# Four unnamed chains

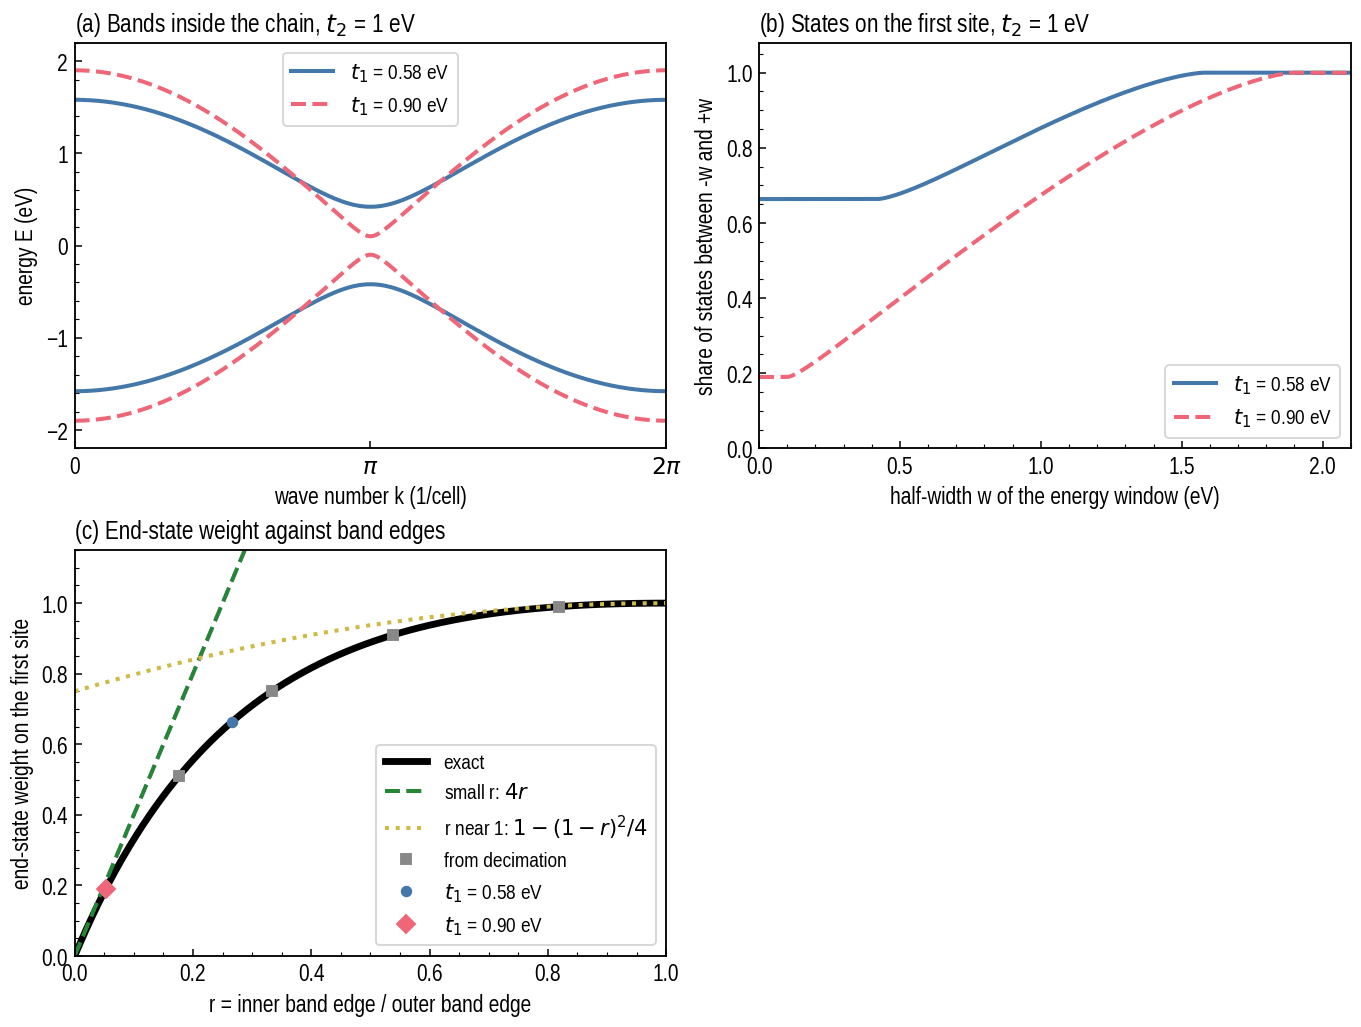

**Task.** The figure shows a tight-binding model of a half-infinite chain with alternating hoppings and equal site energies. The chain starts with the weaker bond, $t_1$; the next is $t_2$. The four grey squares in panel (c) are chains with $t_2 = 1$ eV and $t_1$ unstated.

1. Order the squares by increasing $t_1$.
2. Find $t_1$ for the second square from the left, using only its horizontal position. Test the result against its height.
3. For which square does the height fix $t_1$ least well?

**Line of reasoning**

1. The inner and outer band edges lie at $t_2 - t_1$ and $t_2 + t_1$, so their ratio $r$ gives

$$\frac{t_1}{t_2} = \frac{1-r}{1+r}.$$

A larger $r$ means a smaller $t_1$: the order runs from right to left.

2. The second square sits at $r \approx 0.33$, hence $t_1 \approx 0.50$ eV. This uses energies from the interior alone.

 The height is a different kind of quantity: the share of the zero-energy end state found on the first site. That state occupies every second site, and its amplitude changes by the factor $-t_1/t_2$ from cell to cell. Summing the squared amplitudes gives a first-site weight of $1-(t_1/t_2)^2$. Insert 0.50 and compare with the square's height on the vertical axis. In panel (b), the same kind of weight appears as the flat start of each curve, before the window reaches the bands.

3. The rightmost. The black curve flattens there, so very different bonds give almost the same weight. A height of $0.99 \pm 0.01$ allows any $t_1$ from 0 to 0.14 eV, whereas $r = 0.82 \pm 0.01$ confines it to 0.093–0.105 eV. The end state most tightly held on the first site says least, through its weight, about the weak bond that holds it there.

Run time: the run behind this needed 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
